Random patterns needed to expose pattern-dependent weak cells

Problem

A DRAM die of 8 Gbit (1 Gbit = 2³⁰ bits) contains M = 100000 weak cells. Whether a weak cell loses its data during a pause in refresh depends on k = 5 relevant bits, its own stored bit among them. It fails for one assignment of these bits and passes for the others. The positions of the relevant bits and the failing assignments are fixed but unknown to the test engineer.

One trial consists of writing a pattern to the whole die, pausing refresh and reading the die back, with no overlap between these steps. Every bit of every pattern is drawn independently and is 0 or 1 with probability 1/2. Every failure that occurs is detected. A weak cell that passes all trials is called an escape. The model tester has an assumed data rate r = 1.0 × 10¹⁰ bit/s for writing and reading, and an assumed pause τ = 0.5 s.

(a) Derive the expected number of escapes after n trials.

(b) Find a number of patterns that keeps this expectation below ε = 0.01, and compare it with the smallest such number.

(c) Bound the probability that the die has any escape, and find the test time.

(d) Add variable retention time: in a given trial a weak cell is in its leaky state with an assumed probability f = 0.25, independently of the data, and otherwise passes. Treat first a state drawn independently for each trial, then a state that stays fixed throughout the test.

Solution

(a) Expected escapes

The k relevant bits of a cell have 2ᵏ equally likely assignments. One trial therefore exposes the cell with probability

p = 2⁻ᵏ = 0.03125.

The patterns are independent, so the cell passes n trials with probability (1 − p)ⁿ. Let Iᵢ be 1 if cell i escapes and 0 if it is caught. Its expectation is (1 − p)ⁿ, and the number of escapes is X = I₁ + I₂ + …, summed over all M cells. By linearity of expectation, the mean of X is

E(n) = M(1 − p)ⁿ.   (1)

Linearity does not require the Iᵢ to be independent, so (1) also holds when neighbouring weak cells share relevant bits. A cell with additional failing assignments would be exposed with a probability above p, and (1) would then be an upper bound.

(b) Number of patterns

For 0 < p < 1,

exp(−p) − (1 − p) = ∫₀ᵖ [1 − exp(−s)] ds > 0,

because the integrand is positive for s > 0. Thus 0 < 1 − p < exp(−p), and for n ≥ 1 equation (1) gives

E(n) < M exp(−np).   (2)

For 0 < ε < M, the right side is at most ε when np ≥ ln(M/ε). With p = 2⁻ᵏ, a sufficient condition for E(n) < ε is

n ≥ 2ᵏ ln(M/ε).   (3)

The data give

n ≥ 32 × 16.118 = 515.8,

so n = 516 patterns suffice. Equation (1) confirms this with E = 0.00768 expected escapes.

To find the smallest sufficient number, take the logarithm of (1) and divide by ln(1 − p), which is negative and reverses the inequality. Then E(n) < ε is equivalent to

n > ln(M/ε)/[−ln(1 − p)] = 507.7.

The smallest number is 508, so the simpler rule (3) costs 8 extra patterns here.

By (3), a tenfold increase of M or a tenfold reduction of ε adds 2ᵏ ln 10 = 73.7 patterns before rounding. One more relevant bit doubles the requirement.

(c) Escape probability and test time

Since X is a non-negative integer, sums over j ≥ 1 give

P(X ≥ 1) = Σ P(X = j) ≤ Σ j P(X = j) = E(n).

After 516 patterns, the probability that the die has any escape is therefore at most 0.768 %.

The die holds N = 8.590 × 10⁹ bits, and each trial transfers them twice. One trial on the model tester takes

t₁ = 2N/r + τ = 1.718 s + 0.5 s = 2.218 s.

The whole test takes

T = n t₁ = 516 × 2.218 s = 1144 s.

At fixed M, the capacity N enters the test time but not the number of patterns.

(d) Variable retention time

Exposure now requires both the failing assignment and the leaky state. If the state is drawn independently for each trial, the trials remain independent, and (1) and (2) hold with p = f·2⁻ᵏ. In this model the 516 patterns of part (b) leave 1747 expected escapes. Condition (3) becomes

n ≥ (2ᵏ/f) ln(M/ε) = 2063.1,

which calls for 2064 patterns and a test time of 4578 s.

If the state instead stays fixed throughout the test, a cell is non-leaky with probability 1 − f and then escapes whatever the patterns are. With probability f it is leaky and behaves as in part (a). Adding the two cases gives

E(n) = M[(1 − f) + f(1 − 2⁻ᵏ)ⁿ].

As n grows, this falls toward M(1 − f) = 75000 cells. With the state fixed, no number of patterns meets the target ε.

The two cases of variable retention time are compared with the always leaky cell of part (a) by plotting E(n) on a logarithmic scale for M = 100000, k = 5 and f = 0.25. The 516 patterns of rule (3) bring the always leaky cells just below the target ε = 0.01, but a state drawn for each trial gives a shallower straight line that still stands at 1747 escapes there. With the state fixed, the curve levels off at 75000 cells, and further patterns gain almost nothing.

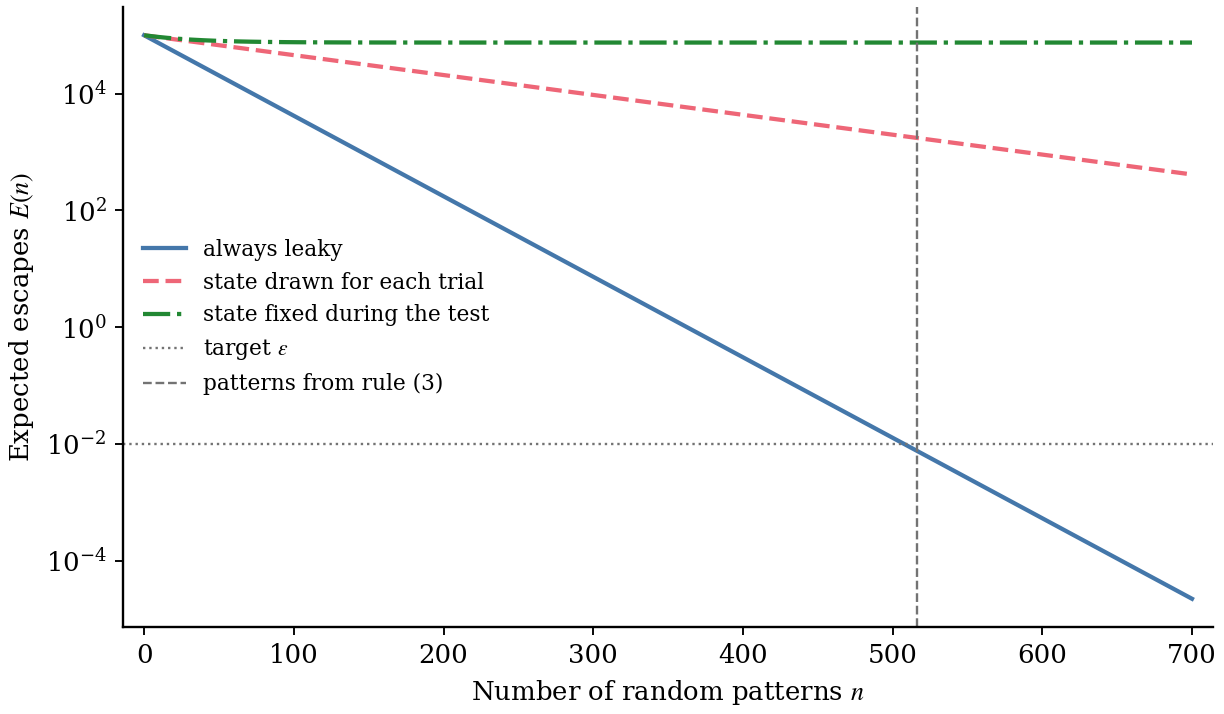

